\section{The seven frieze groups}

\subsection{Premises and conventions}

An isometry of the Euclidean plane is written in Seitz notation as $\{R|\mathbf v\}$. It sends the point $\mathbf r$ to $R\mathbf r+\mathbf v$, where the linear part $R$ is a real orthogonal matrix. In a product the right-hand factor acts first, so that
\begin{equation}
\{R|\mathbf v\}\{R'|\mathbf v'\}=\{RR'|\mathbf v+R\mathbf v'\},\qquad
\{R|\mathbf v\}^{-1}=\{R^{-1}|-R^{-1}\mathbf v\}.
\label{fr:product}
\end{equation}
When the origin is moved to the point $\mathbf s$, the same isometry is described by
\begin{equation}
\{1|-\mathbf s\}\{R|\mathbf v\}\{1|\mathbf s\}=\{R|\mathbf v+R\mathbf s-\mathbf s\}.
\label{fr:origin}
\end{equation}

A \emph{frieze group} is a discrete group $G$ of plane isometries whose pure translations form a one-dimensional lattice. We take the $x$ direction along this lattice and call its shortest period $a$. The pure translations in $G$ are then the powers
\begin{equation}
T^n=\{1|na\,\mathbf e_x\},\qquad n=0,\pm1,\pm2,\dots
\label{fr:lattice}
\end{equation}
By Eq.~\eqref{fr:product} the linear parts of the elements of $G$ form a group, the \emph{point group} $P$. Two frieze groups are of the same \emph{type} if one is carried into the other by conjugation with an invertible affine map. Changes of origin, orientation and length scale therefore leave the type unchanged. We determine all types by finding first the possible linear parts and then the translations that can accompany them.

\subsection{The point group}

For any element $g=\{R|\mathbf v\}$ of $G$, Eq.~\eqref{fr:product} gives
\begin{equation}
gTg^{-1}=\{1|aR\,\mathbf e_x\}.
\label{fr:conj}
\end{equation}
The left side belongs to $G$ and the right side is a pure translation, so $R\mathbf e_x=n\mathbf e_x$ with integer $n$. Since $R$ preserves lengths, $n=\pm1$. Since it preserves right angles, $R\mathbf e_y=\pm\mathbf e_y$. Hence $R$ is the identity or one of
\begin{equation}
m_x=\begin{pmatrix}-1&0\\0&1\end{pmatrix},\quad
m_y=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\quad
C_2=\begin{pmatrix}-1&0\\0&-1\end{pmatrix}.
\label{fr:matrices}
\end{equation}
The subscript of a reflection names the coordinate that it reverses: the line of $m_x$ is perpendicular to the lattice, and that of $m_y$ is parallel to it.

Each of these three matrices squares to the identity, and the product of any two is the third. A subgroup thus contains none, one or all three of them. This leaves five point groups,
\begin{equation}
\{1\},\quad\{1,C_2\},\quad\{1,m_x\},\quad\{1,m_y\},\quad\{1,m_x,m_y,C_2\},
\label{fr:pointgroups}
\end{equation}
called $1$, $2$, perpendicular $m$, parallel $m$ and $mm$.

\subsection{The axis}

We next remove the $y$ components of all translation parts. Consider first the elements that preserve the direction of $y$, those with $R=1$ or $R=m_x$. For $R=1$, Eq.~\eqref{fr:lattice} gives $v_y=0$. For $R=m_x$ the square is
\begin{equation}
\{m_x|\mathbf v\}^2=\{1|2v_y\mathbf e_y\},
\end{equation}
which must be a lattice translation, so again $v_y=0$.

The remaining elements, with $R=m_y$ or $R=C_2$, act on the transverse coordinate as $y\mapsto-y+v_y$. The product of two of them preserves the direction of $y$ and has transverse translation $v_y-v_y'$, which vanishes by the preceding argument. All such elements therefore share one value $v_y=b$. By Eq.~\eqref{fr:origin}, moving the origin by $s_y=b/2$ makes this value zero and leaves the elements of the first kind unchanged.

The line $y=0$ is now mapped onto itself by all of $G$; we call it the \emph{axis}. If no element reverses $y$, any line parallel to the lattice serves. Every element has the form $\{R|\tau\mathbf e_x\}$, which we abbreviate to $\{R|\tau\}$. With $\epsilon_R=R_{xx}=\pm1$, the product rule and the effect of a shift $s$ of the origin along the axis become
\begin{equation}
\{R|\tau\}\{R'|\tau'\}=\{RR'|\tau+\epsilon_R\tau'\},\qquad
\tau\mapsto\tau+(\epsilon_R-1)s.
\label{fr:axial}
\end{equation}

\subsection{The translation parts}

If $\{R|\tau\}$ and $\{R|\tau'\}$ both belong to $G$, so does $\{R|\tau\}\{R|\tau'\}^{-1}=\{1|\tau-\tau'\}$, and $\tau-\tau'$ is a multiple of $a$. Conversely, multiplication by $T^n$ adds $na$ to $\tau$. The group is therefore fixed by $P$ and by one number $\tau_R$, defined modulo $a$, for each $R$ in $P$. These numbers satisfy $\tau_1\equiv0$ and
\begin{equation}
\tau_{RR'}\equiv\tau_R+\epsilon_R\tau_{R'}\pmod a.
\label{fr:closure}
\end{equation}
We solve this condition for the five point groups in turn.

\paragraph{Point group $1$.} There is nothing to choose, and $G$ consists of the lattice translations.

\paragraph{Point groups $2$ and perpendicular $m$.} The single nontrivial element has $\epsilon_R=-1$. Equation~\eqref{fr:closure} with $R'=R$ reads $0\equiv\tau_R-\tau_R$ and imposes no condition. The shift $s=\tau_R/2$ in Eq.~\eqref{fr:axial} makes $\tau_R$ zero, so each of these point groups yields one type.

\paragraph{Parallel $m$.} Here $\epsilon_{m_y}=+1$, so no shift of the origin changes $\tau_{m_y}$. Equation~\eqref{fr:closure} with $R=R'=m_y$ gives $2\tau_{m_y}\equiv0$, that is,
\begin{equation}
\tau_{m_y}\equiv0\quad\text{or}\quad\tau_{m_y}\equiv a/2\pmod a.
\label{fr:glide}
\end{equation}
In the first case the axis is a mirror line. In the second it is a \emph{glide line}: reflection in the axis is a symmetry when combined with a translation by half a period, and is not one by itself.

\paragraph{Point group $mm$.} We put the origin on a perpendicular mirror, so that $\tau_{m_x}\equiv0$. The argument leading to Eq.~\eqref{fr:glide} applies unchanged. Since $C_2=m_ym_x$, Eq.~\eqref{fr:closure} then fixes $\tau_{C_2}\equiv\tau_{m_y}$. There are again two possibilities.

The five point groups thus give at most $1+1+1+2+2=7$ types, listed in Table~\ref{fr:groups}. In their symbols, p denotes the lattice, and the following places give the order of rotation, the element perpendicular to the axis and the element along it, with m for a mirror, g for a glide and 1 for neither. The symbols p1 and p2 abbreviate p111 and p211.

\begin{table}[ht]
\centering
\caption{The frieze groups. Each consists of the identity and the listed elements, multiplied by all powers of $T$.}
\label{fr:groups}
\begin{tabular}{llll}
\hline
Type & Point group & Elements & Axis\\
\hline
p1 & $1$ & none & \\
p2 & $2$ & $\{C_2|0\}$ & \\
p1m1 & perpendicular $m$ & $\{m_x|0\}$ & \\
p11m & parallel $m$ & $\{m_y|0\}$ & mirror\\
p11g & parallel $m$ & $\{m_y|a/2\}$ & glide\\
p2mm & $mm$ & $\{m_x|0\},\ \{m_y|0\},\ \{C_2|0\}$ & mirror\\
p2mg & $mm$ & $\{m_x|0\},\ \{m_y|a/2\},\ \{C_2|a/2\}$ & glide\\
\hline
\end{tabular}
\end{table}

An element $\{R|\tau_R+na\}$ with $\epsilon_R=-1$ fixes the coordinate $x=(\tau_R+na)/2$. Perpendicular mirrors and rotation centres therefore recur at intervals $a/2$. In p2mm the centres lie on the mirrors, and in p2mg they lie midway between them.

\subsection{Existence and distinctness}

Each entry of the table is a group. In every row $\tau_R$ equals a common value $\tau$, either $0$ or $a/2$, when $R$ reverses $y$, and is zero otherwise. Because $-\tau\equiv\tau$, the factor $\epsilon_R$ drops out of Eq.~\eqref{fr:closure}. Because $2\tau\equiv0$, the sum $\tau_R+\tau_{R'}$ is congruent to $\tau$ when just one factor reverses $y$, and to zero otherwise, which is the value of $\tau_{RR'}$. The inverse $\{R|-\epsilon_R\tau_R\}$ belongs to the set for the same reason. The pure translations are those of Eq.~\eqref{fr:lattice}, and the group is discrete because it consists of at most four cosets of the lattice.

No two entries are of the same type. An affine map relating two of them carries translations into translations, so its linear part $M$ maps the $x$ direction onto itself. The matrix $MRM^{-1}$ then has the same eigenvalue along $\mathbf e_x$ and the same determinant as $R$. These two signs distinguish the identity and the three matrices of Eq.~\eqref{fr:matrices}, so groups with different point groups in Eq.~\eqref{fr:pointgroups} are of different types. Conjugation also preserves the order of an element. The groups p11m and p2mm contain an element of order two with linear part $m_y$. In p11g and p2mg every element with this linear part obeys
\begin{equation}
\{m_y|a/2+na\}^2=T^{2n+1}\neq\{1|0\}
\end{equation}
and has infinite order. This separates the two remaining pairs. \emph{There are exactly seven types of frieze group: p1, p2, p1m1, p11m, p11g, p2mm and p2mg.}

\subsection{Bands in the presence of a glide}

Consider a spinless particle with a scalar wave function on the plane or on a set of sites invariant under $G$. The group acts by $(U_g\psi)(\mathbf r)=\psi(g^{-1}\mathbf r)$, so that $U_gU_{g'}=U_{gg'}$, and the Hamiltonian $H$ is taken to commute with every $U_g$. The Bloch functions of wave number $k$ satisfy $\psi(\mathbf r+a\mathbf e_x)=e^{ika}\psi(\mathbf r)$ and form a space $\mathcal H_k$ on which
\begin{equation}
U_T=e^{-ika}.
\end{equation}
The spaces $\mathcal H_k$ and $\mathcal H_{k+2\pi/a}$ are identical. By Eq.~\eqref{fr:conj}, an operation with linear part $R$ maps $\mathcal H_k$ onto $\mathcal H_{\epsilon_Rk}$. We assume that the particle is confined in $y$, with a spectrum at each $k$ that is discrete, bounded below and of finite multiplicity, and that the levels in each symmetry sector depend continuously on $k$.

Let $G$ contain the glide $\gamma=\{m_y|a/2\}$. It maps $\mathcal H_k$ onto itself, and $\gamma^2=T$ shows that its eigenvalues there are
\begin{equation}
\lambda_\pm(k)=\pm e^{-ika/2}.
\label{fr:lambda}
\end{equation}
We diagonalise $H$ in each of the two sectors and number the levels upwards as $E_{n,\pm}(k)$. Increasing $k$ by $2\pi/a$ returns us to the same space but interchanges $\lambda_+$ and $\lambda_-$. Hence
\begin{equation}
E_{n,\pm}(k+2\pi/a)=E_{n,\mp}(k).
\label{fr:exchange}
\end{equation}
The continuous function $E_{n,+}-E_{n,-}$ reverses its sign over one reciprocal period and must vanish somewhere in it. The glide thus joins the bands in pairs. Either of two further symmetries fixes a point of contact at the zone boundary.

\paragraph{Time reversal.} Suppose that $H$ commutes with complex conjugation $K$. The operators $U_g$ merely rearrange the arguments of $\psi$, so they commute with $K$ too. If $\psi$ in $\mathcal H_k$ has glide eigenvalue $\lambda_\pm(k)$, then $K\psi$ lies in $\mathcal H_{-k}$, has the same energy, and has glide eigenvalue $\lambda_\pm(k)^*=\lambda_\pm(-k)$.

\paragraph{A perpendicular mirror.} Suppose instead that $G$ is p2mg, with $\sigma=\{m_x|0\}$. Equation~\eqref{fr:axial} gives
\begin{equation}
\sigma\gamma\sigma=\gamma^{-1},\qquad\text{or}\qquad\sigma\gamma=T^{-1}\gamma\sigma.
\label{fr:anti}
\end{equation}
The state $U_\sigma\psi$ lies in $\mathcal H_{-k}$, has the same energy as $\psi$, and has glide eigenvalue $\lambda_\pm(k)^{-1}=\lambda_\pm(-k)$. At $k=\pi/a$, where $U_T=-1$, Eq.~\eqref{fr:anti} says that $U_\sigma$ and $U_\gamma$ anticommute.

Both maps are invertible, so in either case $E_{n,\pm}(-k)=E_{n,\pm}(k)$. Combining this with Eq.~\eqref{fr:exchange} at $k=\kappa-\pi/a$ gives
\begin{equation}
E_{n,+}(\pi/a+\kappa)=E_{n,-}(\pi/a-\kappa),
\end{equation}
and at $\kappa=0$,
\begin{equation}
E_{n,+}(\pi/a)=E_{n,-}(\pi/a).
\label{fr:stick}
\end{equation}
The two states are orthogonal because their glide eigenvalues, $-i$ and $+i$, differ. \emph{A glide together with time reversal or a perpendicular mirror makes the bands stick in pairs at $k=\pi/a$: every level there has even multiplicity.}

The additional symmetry cannot be omitted. Take sites $|l\rangle$ at $x=la/2$, $y=(-1)^ly_0$, and the Hamiltonian
\begin{equation}
H=-w\sum_l\bigl(e^{i\phi}|l+1\rangle\langle l|+e^{-i\phi}|l\rangle\langle l+1|\bigr),\qquad w>0.
\end{equation}
It commutes with the glide $|l\rangle\mapsto|l+1\rangle$, while for $\sin\phi\neq0$ it commutes with neither $K$ nor $U_\sigma$. The amplitudes $\psi_l=(\pm1)^le^{ikla/2}$ give $E_\pm=\mp2w\cos(ka/2-\phi)$. These bands cross at $ka=\pi+2\phi$ and are separated by $4w|\sin\phi|$ at $k=\pi/a$.

In the five groups with all $\tau_R\equiv0$, the operators $U_{\{R|0\}}$ commute with one another and square to one. On $\mathcal H_{\pi/a}$ they also commute with $U_T=-1$, so the irreducible representations there are one-dimensional with real characters. Time reversal preserves these characters, and since $K^2=1$ the states can be chosen real. These groups therefore impose no pairing at the zone boundary.

\subsection{Armchair graphene nanoribbons}

We model an armchair ribbon as a strip of a honeycomb lattice with bond length $d$. It consists of $N\geq2$ dimer lines parallel to $x$, at
\begin{equation}
y_j=\Bigl(j-\frac{N+1}{2}\Bigr)\frac{\sqrt3\,d}{2},\qquad j=1,\dots,N.
\end{equation}
With $a=3d$, line $j$ carries a dimer centred at $x=la/2$ for every integer $l$ such that $j+l$ is even. Its atoms $A(j,l)$ and $B(j,l)$ lie at $x=la/2-d/2$ and $x=la/2+d/2$. The bonds of length $d$ join $A(j,l)$ to $B(j,l)$ and to $B(j\pm1,l-1)$, where these sites exist.

A translation that preserves the strip has no $y$ component, and the spacings along a dimer line alternate between $d$ and $2d$. The shortest period is therefore $a$. The mirror $\sigma$ interchanges $A(j,l)$ and $B(j,-l)$ and is a symmetry for every $N$. The operation $g_\nu=\{m_y|\nu a/2\}$ sends the dimer $(j,l)$ to $(N+1-j,l+\nu)$, which is a dimer of the ribbon when $N+1+\nu$ is even. The point group is thus $mm$, and
\begin{equation}
N\text{ odd}:\ \nu=0,\ G=\mathrm{p2mm};\qquad
N\text{ even}:\ \nu=1,\ G=\mathrm{p2mg}.
\end{equation}

We place one orbital on each site, with zero site energy, and take the orbitals to be orthonormal and permuted by $U_g$ without change of sign. Each bond has the real hopping amplitude $-t$, except that the dimer bonds of the edge lines $j=1$ and $j=N$ have $-t(1+\delta_1)$ and $-t(1+\delta_N)$. The energy $t>0$ and the numbers $\delta_1,\delta_N$ are assumed parameters of the model. For $\delta_1=\delta_N$ the Hamiltonian has the full group of the ribbon. For $\delta_1\neq\delta_N$ the operations that exchange the edges are lost, and p1m1 remains.

In the basis of Bloch sums $\sum_le^{ikla/2}|A(j,l)\rangle$, followed by the corresponding sums for $B$, the list of bonds gives
\begin{equation}
H(k)=-\begin{pmatrix}0&h^\dagger\\h&0\end{pmatrix},\qquad
h=t\bigl(1+e^{ika/2}Q\bigr)+W.
\label{fr:bloch}
\end{equation}
Here $Q$ is the $N\times N$ matrix with $Q_{jj'}=1$ for $|j-j'|=1$ and zeros elsewhere, and $W=t\,\mathrm{diag}(\delta_1,0,\dots,0,\delta_N)$. Reversing the sign of all $B$ amplitudes reverses the sign of $H(k)$, so the spectrum is symmetric about zero and it suffices to follow the positive levels. In the same basis $U_{g_\nu}$ reverses the order of the lines and multiplies by $e^{-i\nu ka/2}$.

\paragraph{Equal bonds.} The normalised vectors
\begin{equation}
u_p(j)=\sqrt{\frac{2}{N+1}}\,\sin j\theta_p,\qquad\theta_p=\frac{p\pi}{N+1},\qquad p=1,\dots,N,
\end{equation}
vanish at $j=0$ and $j=N+1$ and satisfy $Qu_p=2\cos\theta_p\,u_p$. For $W=0$, therefore, $hu_p=tz_pu_p$ with $z_p=1+2e^{ika/2}\cos\theta_p$, and the positive levels are
\begin{equation}
E_p(k)=t|z_p|=t\sqrt{1+4\cos^2\theta_p+4\cos\theta_p\cos(ka/2)}.
\label{fr:bands}
\end{equation}
Writing $z_p=|z_p|e^{i\chi_p}$, we obtain the eigenvectors
\begin{equation}
\Psi_p=\frac1{\sqrt2}\begin{pmatrix}e^{-i\chi_p/2}u_p\\-e^{i\chi_p/2}u_p\end{pmatrix}.
\end{equation}
Since $u_p(N+1-j)=(-1)^{p+1}u_p(j)$, the eigenvalue of $U_{g_\nu}$ on $\Psi_p$ is $(-1)^{p+1}e^{-i\nu ka/2}$.

At $k=\pi/a$ the energy is $t\sqrt{1+4\cos^2\theta_p}$, so the modes $p$ and $\bar p=N+1-p$ are degenerate for either parity of $N$. For even $N$ the partners have opposite glide eigenvalues and form the pairs of Eq.~\eqref{fr:stick}. For odd $N$ they have the same eigenvalue of the parallel mirror $g_0$, and the mode $p=(N+1)/2$ has no partner.

\paragraph{Modified edges.} Let $V$ be the part of Eq.~\eqref{fr:bloch} that contains $W$. Its matrix elements are
\begin{equation}
\langle\Psi_p|V|\Psi_{p'}\rangle=W_{pp'}\cos\frac{\chi_p+\chi_{p'}}2,\qquad
W_{pp'}=\frac{2t\sin\theta_p\sin\theta_{p'}}{N+1}\bigl[\delta_1+(-1)^{p+p'}\delta_N\bigr].
\end{equation}
At $k=\pi/a$ we have $\chi_{\bar p}=-\chi_p$, with the phases taken between $-\pi/2$ and $\pi/2$, and also $\sin\theta_{\bar p}=\sin\theta_p$. Within a pair the two diagonal elements are then equal, and the off-diagonal element is $W_{p\bar p}$. Degenerate perturbation theory gives the splitting $2|W_{p\bar p}|$, or
\begin{equation}
\Delta_p=\frac{4t\sin^2\theta_p}{N+1}\,\bigl|\delta_1+(-1)^{N+1}\delta_N\bigr|,
\label{fr:split}
\end{equation}
to first order in $\delta_1$ and $\delta_N$. The contributions of two equal edges add for odd $N$ and cancel for even $N$. By Eq.~\eqref{fr:stick}, the splitting for even $N$ and equal edges vanishes to all orders.

\subsection{Numerical illustration}

We take $N=6$ and $N=7$, with the assumed model values $t=2.7$~eV and $\delta=0.1$ for the fractional change of an edge bond. Table~\ref{fr:levels} lists the positive eigenvalues obtained by diagonalising Eq.~\eqref{fr:bloch} at $k=\pi/a$.

\begin{table}[ht]
\centering
\caption{Positive energies of the model ribbons at $k=\pi/a$, in eV.}
\label{fr:levels}
\begin{tabular}{lccccc}
\hline
$N$ & 6 & 6 & 6 & 7 & 7\\
$(\delta_1,\delta_N)$ & $(0,0)$ & $(\delta,\delta)$ & $(\delta,0)$ & $(0,0)$ & $(\delta,\delta)$\\
Group & p2mg & p2mg & p1m1 & p2mm & p2mm\\
\hline
1 & 2.955 & 3.079 & 2.949 & 2.700 & 2.828\\
2 & 2.955 & 3.079 & 3.087 & 3.400 & 3.377\\
3 & 4.316 & 4.383 & 4.299 & 3.400 & 3.605\\
4 & 4.316 & 4.383 & 4.399 & 4.677 & 4.649\\
5 & 5.564 & 5.582 & 5.557 & 4.677 & 4.791\\
6 & 5.564 & 5.582 & 5.589 & 5.673 & 5.663\\
7 & & & & 5.673 & 5.705\\
\hline
\end{tabular}
\end{table}

For $N=7$, modifying both edges preserves p2mm and yet separates all three pairs. The lowest pair, $p=3$ and $\bar p=5$, splits by 228 meV; the first-order value from Eq.~\eqref{fr:split} is 230 meV.

For $N=6$, the same modification preserves p2mg. The lowest pair, $p=3$ and $\bar p=4$, moves up by 124 meV, and all three pairs remain degenerate, as Eq.~\eqref{fr:stick} requires. Modifying a single edge removes the glide while keeping time reversal and the perpendicular mirror. All three pairs then separate, the lowest by 138 meV, against a first-order value of 147 meV.

The splitting of the lowest pair at $k=\pi/a$ is plotted against $\delta$ for the three modified ribbons, with $t=2.7$~eV. For $N=7$ with both edges modified (p2mm) and for $N=6$ with one edge modified (p1m1), it starts linearly, along the first-order lines of Eq.~\eqref{fr:split}, and falls below them as $\delta$ grows. For $N=6$ with both edges modified (p2mg) the glide survives, and the splitting is zero at every $\delta$.

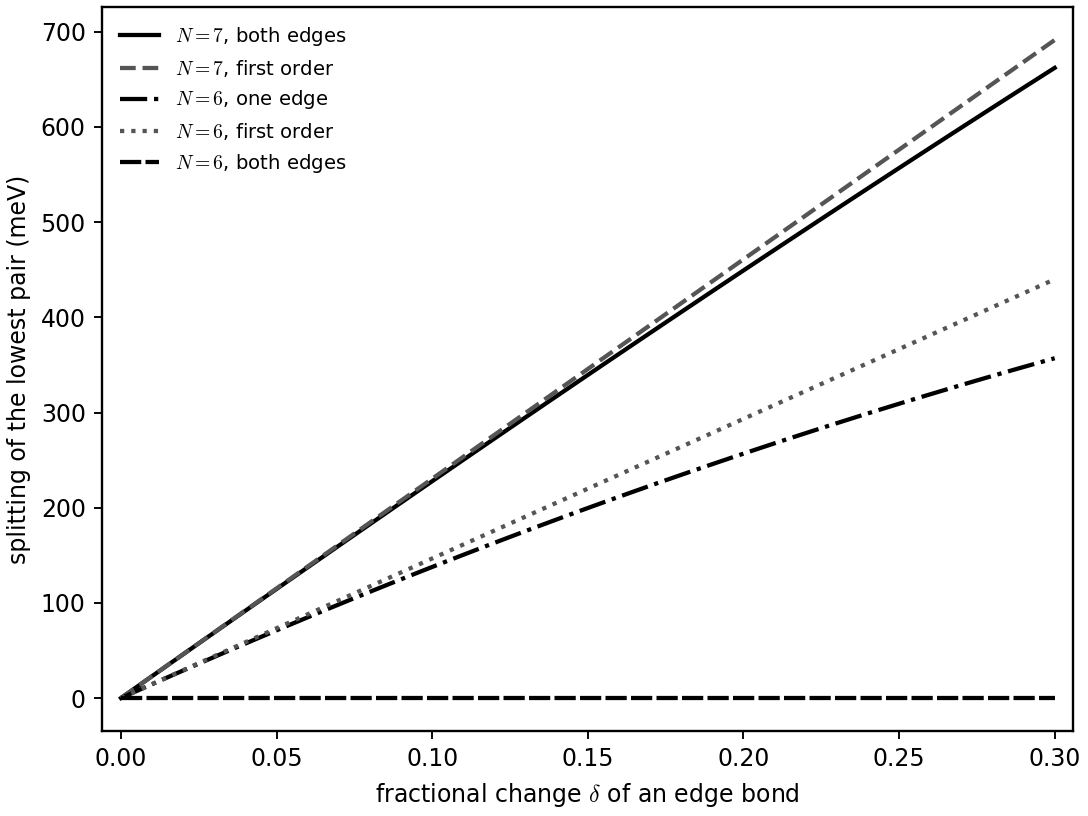

